MOTIONAL NARROWING AND THE MARKOV LIMIT OF PURE DEPHASING

1. Premises and conventions

A two-level system has the Hamiltonian H(t) = ½ħ[ω₀ + ξ(t)]σz, with σz = |1⟩⟨1| − |0⟩⟨0|. The frequency noise ξ is classical, stationary and Gaussian, has zero mean, and is independent of the state of the system. Its correlation function and two-sided spectrum are

K(t) = ⟨ξ(t)ξ(0)⟩ = Δ² exp(−|t|/τ),
S(ω) = ∫ K(t) exp(iωt) dt = 2Δ²τ/(1 + ω²τ²),

where the integral runs over all times. Frequencies are angular unless divided by 2π.

Since H commutes with σz, the populations are constant. The coherence function C(t) is defined for t ≥ 0 through the noise-averaged density matrix, ρ₁₀(t) = ρ₁₀(0) exp(−iω₀t) C(t).

The line shape may include a second, independent dephasing channel of constant rate Γc. At detuning Ω from ω₀ the line of unit area is

I(Ω) = (1/π) ∫₀^∞ C(t) exp(−Γc t) cos(Ωt) dt.   (1)

Its half width w is defined by I(w) = I(0)/2.

2. Dimensional analysis

Planck's constant cancels from the equation of motion, which leaves three rates: Δ, 1/τ and Γc. They form two independent pure numbers,

κ = Δτ,   η = Γc τ.

Hence C is a function of t/τ and κ, and w/Δ is a function of κ and η. Noise with κ ≪ 1 is called fast, and noise with κ ≫ 1 slow.

For Gaussian noise ln C is proportional to Δ², as section 4 shows. A regime in which ln C is linear in t must therefore have a rate proportional to

Γ = Δ²τ = S(0)/2,

and a regime in which τ drops out must have ln C proportional to Δ²t².

3. Results

A. Coherence and master equation. For every κ,

C(t) = exp[−G(t)],   G(t) = κ²[exp(−t/τ) − 1 + t/τ].   (2)

With H₀ = ½ħω₀σz, the averaged density matrix obeys

dρ/dt = −(i/ħ)[H₀, ρ] + ½γ(t)(σz ρ σz − ρ),   γ(t) = Γ[1 − exp(−t/τ)].   (3)

At fixed Δ and t > 0, shortening τ increases C. This is motional narrowing in the time domain.

B. Fast noise. For all t ≥ 0,

1 ≤ C(t)/exp(−Γt) ≤ exp(κ²).   (4)

For κ ≪ 1 the decay is thus exponential, with a relative error of at most κ² to leading order. The Markov limit is τ → 0 at fixed Γ, in which κ² = Γτ → 0. Equation (3) then becomes a Lindblad equation with the jump operator √(Γ/2) σz and the coherence decay rate Γ.

C. Slow noise. For all t ≥ 0,

1 ≤ C(t)/exp(−Δ²t²/2) ≤ exp[(Δt)³/(6κ)].   (5)

For κ → ∞ at fixed Δt the decay is Gaussian. The exponent on the right is the leading correction to ln C for t ≪ τ.

D. Coherence time. The time tₑ at which C = 1/e satisfies

Γtₑ = 1 + κ² − r,   with 0 < r < κ² exp(−1/κ²),
Δtₑ = √2 + 1/(3κ) + O(1/κ²)   for κ ≫ 1.   (6)

E. Line width. Let a = κ² + η. For a ≪ 1 the core of the line is Lorentzian, with

w = (Γ + Γc)[1 − κ²a + O(κ²a²)].   (7)

For κ ≫ 1 at fixed η the core is Gaussian, with

w = Δ[z₀ − (b₁ − b₂η)/κ + O(1/κ²)].   (8)

Here z₀ = √(2 ln 2) = 1.177, b₁ = 0.413 and b₂ = 0.533.

F. Wings. For Γc = 0 and any finite κ, I(Ω) approaches Δ²/(πτΩ⁴) as Ω → ∞.

G. Crossovers. A crossover is defined as the point where two leading forms are equal. Four of them, for Γc = 0, are the following.

• In time, Δ²t²/2 equals Γt at t = 2τ, where G = (1 + e⁻²)κ². Fast noise has removed little coherence by then, and slow noise nearly all of it.

• In the coherence time, 1/Γ equals √2/Δ at κ = 1/√2. There the value of tₑ from (2) is 1.47 times the common value.

• In the width, Γ equals z₀Δ at κ = z₀. There the value of w from (1) is 0.702 times the common value.

• In detuning, for κ ≪ 1, the Lorentzian wing Γ/(πΩ²) equals the wing of F at Ω = 1/τ. This is 1/κ² half widths from the centre.

4. Proofs

Proof of A. For one realisation of the noise, ρ₁₀ acquires the factor exp(−iω₀t − iφ), where φ = ∫₀ᵗ ξ(s) ds. As a linear functional of ξ, the phase φ is Gaussian with zero mean, so ⟨exp(−iφ)⟩ = exp(−⟨φ²⟩/2). Stationarity gives

G = ⟨φ²⟩/2 = ∫₀ᵗ dt₁ ∫₀^t₁ K(t₁ − t₂) dt₂ = ∫₀ᵗ (t − s) K(s) ds.

This is proportional to Δ², and inserting the exponential K yields (2). Shortening τ lowers K(s) at every s > 0, so it lowers G and raises C.

Differentiation gives dρ₁₀/dt = −[iω₀ + G′(t)]ρ₁₀, with G′ = Γ[1 − exp(−t/τ)]. The matrix σz ρ σz − ρ has zero diagonal and the off-diagonal elements −2ρ₁₀ and −2ρ₀₁. Equation (3) with γ = G′ therefore reproduces all four elements of dρ/dt.

Proof of B. By (2), Γt − G = κ²[1 − exp(−t/τ)], which lies between 0 and κ². Exponentiating gives (4). For τ → 0 at fixed Γ, γ(t) tends to Γ at every t > 0. With L = √(Γ/2) σz and σz² = 1, the Lindblad term LρL† − ½(L†Lρ + ρL†L) equals ½Γ(σz ρ σz − ρ).

Proof of C. For x ≥ 0, Taylor's theorem with remainder gives

x²/2 − x³/6 ≤ exp(−x) − 1 + x ≤ x²/2.

Put x = t/τ and multiply by κ² to obtain (5). In terms of u = Δt = κx the Taylor series reads

G = u²/2 − u³/(6κ) + O(u⁴/κ²).   (9)

Proof of D. The condition G(tₑ) = 1 is the first line of (6) with r = κ² exp(−tₑ/τ). Since G < Γt for t > 0, we have tₑ > 1/Γ, or tₑ/τ > 1/κ², which bounds r. For slow noise put u = √2 + δ in (9). To first order G = 1 requires √2 δ = 2√2/(6κ), so δ = 1/(3κ).

Proof of E, fast noise. Write C = exp(κ² − Γt) exp[−κ² exp(−t/τ)] and expand the last factor. The series converges uniformly in t, and (1) becomes a sum of Lorentzians:

I(Ω) = [exp(κ²)/π] Σₙ [(−κ²)ⁿ/n!] Γₙ/(Γₙ² + Ω²),   Γₙ = (a + n)/τ,   (10)

with n = 0, 1, 2, … and Γ₀ = Γ + Γc. Set Ω = yΓ₀. For a ≪ 1 and y of order one, the terms with n ≥ 1 form a flat negative background:

I ∝ 1/(1 + y²) − κ²a + O(κ²a²).

At half height 1/(1 + y²) = (1 + κ²a)/2 to this order, so y = 1 − κ²a, which is (7). The prefactor exp(κ²) cancels from the half-height condition. For η = 0 the first relative correction to the width is therefore −κ⁴, although the correction to C in (4) is of order κ².

Proof of E, slow noise. By (9),

C exp(−Γc t) = exp(−u²/2)[1 + (u³/6 − ηu)/κ + O(1/κ²)].

By A, at fixed u and κ ≥ 1 the function C is bounded by its form for κ = 1. That form decays exponentially, so the expansion may be integrated term by term. Define

Mₙ(z) = ∫₀^∞ uⁿ exp(−u²/2) cos(zu) du,   z = Ω/Δ.

Then πΔI = M₀ + (M₃/6 − ηM₁)/κ + O(1/κ²), where M₀ = √(π/2) exp(−z²/2), M₁(0) = 1 and M₃(0) = 2. The function M₀ falls to half height at z₀, with slope −z₀√(π/2)/2. Linearising the half-height condition about z₀ gives (8), with

b₁ = [1 − M₃(z₀)]/[3z₀√(π/2)],   b₂ = [1 − 2M₁(z₀)]/[z₀√(π/2)].

Quadrature gives M₁(z₀) = 0.107 and M₃(z₀) = −0.827, and hence the values stated under E.

Proof of F. Repeated integration by parts in (1) gives

πI = −C′(0)/Ω² + C‴(0)/Ω⁴ + O(1/Ω⁶).

From (9), C′(0) = 0 and C‴(0) = Δ²/τ. The Lorentzian term is absent, and the next term is the stated wing.

5. Dicke narrowing of a Raman Q-branch line

Model. One line of the Q branch, a vibrational transition with unchanged rotational quantum number, is treated as an isolated two-level system. The gas has a fixed temperature T, a variable pressure p and a refractive index of 1. The molecules have mass m and move classically.

The Raman coherence of a molecule carries a spatial phase set by the difference of the laser and Stokes wave vectors, of magnitude q. For laser wavelength λ and Raman wavenumber ν̃,

q = 2πν̃ (forward scattering),   q = 2π(2/λ − ν̃) (backward scattering).

The rate of change of this phase is the frequency noise ξ = qv, where v is the velocity component along the wave-vector difference.

The velocity is taken to obey a Langevin equation with friction rate 1/τ proportional to p and Gaussian white forcing. It is then an Ornstein–Uhlenbeck process, Gaussian with correlation v₀² exp(−|t|/τ), where v₀² = kB T/m. The diffusion coefficient is the integral of this correlation over positive times, D = v₀²τ. The premises of section 1 hold, with

Δ = qv₀,   κ = qv₀τ,   Γ = q²D.   (11)

The noise is thus fast when the distance v₀τ over which the velocity persists is small compared with 1/q.

Collisions are also taken to modulate the vibrational frequency. This is modelled by a second Gaussian noise with exponential correlation, independent of v. Its correlation time τc does not depend on pressure, and its variance Δc² is proportional to p. The coherence functions of independent noises multiply. By (4), the second one may be replaced by exp(−Γc t), with Γc = Δc²τc, to within a factor exp(κc²), where κc = Δcτc. Since κc² is proportional to p, the pressure is restricted in all that follows to the range in which κc ≪ 1.

Scaling. The same Markov formula gives Γ ∝ 1/p for the motion and Γc ∝ p for the collisions. It follows that η depends on neither p nor q. If τ₀ is the value of τ at a reference pressure p₀, then

κ = p₁/p,   p₁ = qv₀τ₀p₀.

The curves of w/Δ against p/q for all scattering angles therefore coincide. For η ≪ 1 they have three regimes.

• Doppler regime, κ ≫ 1. By (8), w ≈ z₀Δ − (b₁ − b₂η)p/(τ₀p₀). The initial slope is independent of q. It is negative for η < b₁/b₂ = 0.775.

• Dicke regime, √η ≪ κ ≪ 1. By (7), w ≈ q²D, which scales as q²/p. The crossover from the Doppler width z₀Δ lies at pD = p₁/z₀.

• Collision regime, κ ≪ √η. By (7), w ≈ Γc, which is proportional to p and independent of q.

The last two regimes are joined by the leading form of (7), w/Δ = κ + η/κ, whose minimum lies at κ = √η. Because this form is stationary there, the first correction to the minimum follows from evaluating the bracket of (7) at κ² = η and a = 2η:

p(min) ≈ p₁/√η,   w(min) = 2√η Δ[1 − 2η² + O(η³)].   (12)

To leading order the Dicke regime spans a pressure ratio z₀/√η, and the line narrows to the fraction 2√η/z₀ of its Doppler width. Both ratios are fixed by η.

6. Numbers for a model of H₂ gas

The given inputs are m = 2.016 amu and T = 300 K. The following parameters are assumed, so the results are those of the model:

• Raman wavenumber ν̃ = 4000 cm⁻¹ and laser wavelength λ = 500 nm;
• D = 1 cm²/s and Δc = 4 × 10¹⁰ s⁻¹ at the reference pressure p₀ = 100 kPa;
• τc = 0.1 ps.

They give v₀ = 1112 m/s, τ₀ = 80.8 ps and η = 0.0129. For forward scattering Δ/2π = 445 MHz, and the Doppler half width is z₀Δ/2π = 524 MHz. At p₀ the two Markov rates are Γ/2π = 101 MHz and Γc/2π = 25.5 MHz.

The table gives the forward half width w/2π in MHz. The numerical column solves I(w) = I(0)/2 using (1) or its series (10). The last two columns use (8) and (7) without their remainders.

p (kPa) | κ | numerical | slow form (8) | fast form (7)
2 | 11.3 | 507.8 | 507.9 | –
10 | 2.26 | 443.3 | 443.9 | –
30 | 0.753 | 297.5 | 284.1 | 229.9
100 | 0.226 | 125.6 | – | 125.6
200 | 0.113 | 101.2 | – | 101.2
1000 | 0.0226 | 264.7 | – | 264.7
5000 | 0.00452 | 1275 | – | 1275

Since η < b₁/b₂, the half width initially falls, by 7.99 MHz per kPa. The Dicke crossover lies at pD = 19.2 kPa. At 100 kPa the Markov sum Γ + Γc exceeds the numerical width by 0.30 percent, compared with the leading estimate κ²a = 0.33 percent.

By (12) the minimum lies at 199 kPa, where w/2π = 101 MHz, or 0.193 of the Doppler half width. At the highest tabulated pressure κc = 0.0283, so the use of a constant Γc changes the coherence by at most 0.080 percent throughout the table.

The line narrows from its Doppler half width, passes through the minimum and then broadens in proportion to p, as the plot of w/2π against pressure shows for forward scattering at T = 300 K and η = 0.0129. The Markov sum Γ + Γc follows the half width from (1) wherever κ ≪ 1, on both sides of the minimum. Near pD the sum crosses the Doppler half width, and at lower pressures it keeps growing as 1/p while the half width from (1) levels off.

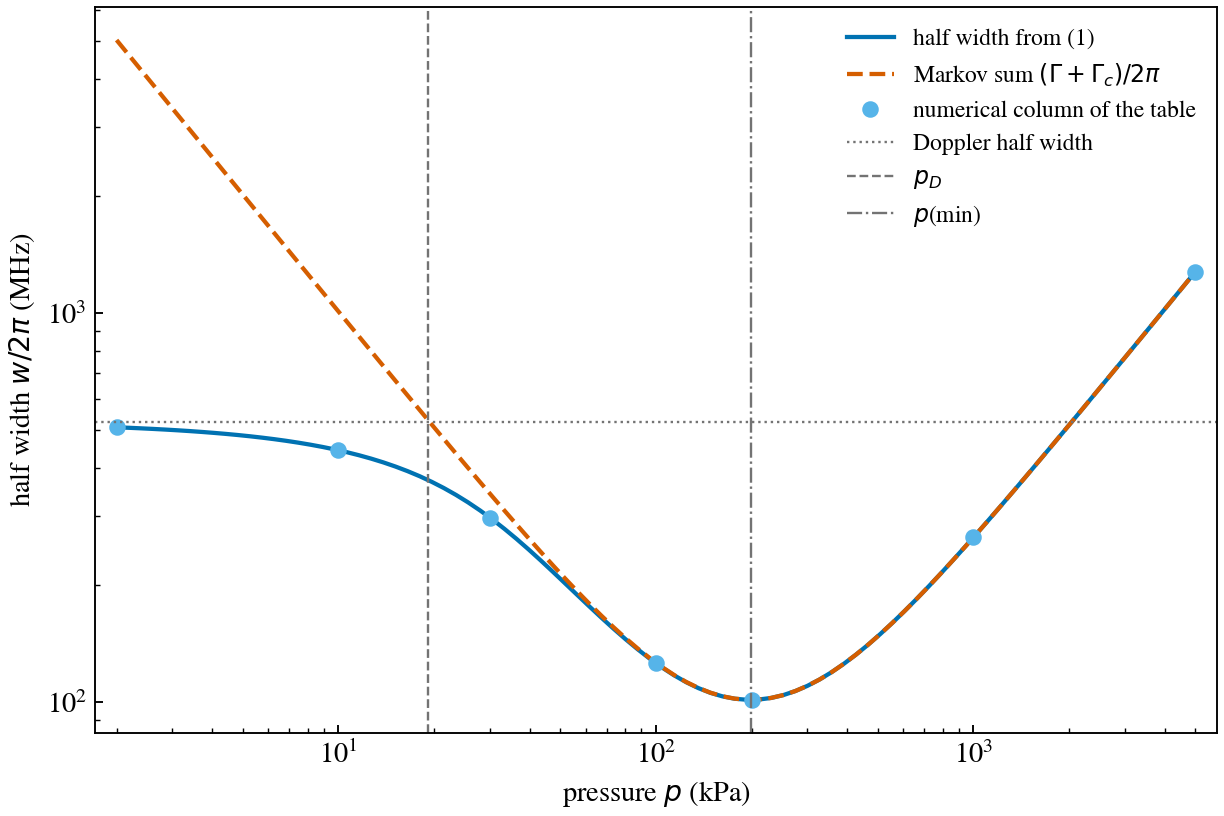

Backward scattering multiplies q by 9, and with it pD, p(min) and w(min). The crossover moves to 173 kPa and the minimum to 1.79 MPa, where w/2π = 910 MHz. At 5000 kPa both geometries lie above their minima. Equation (7) then gives a backward half width of 1436 MHz, which is 1.13 times the forward one, against a ratio of 9 in the Doppler limit.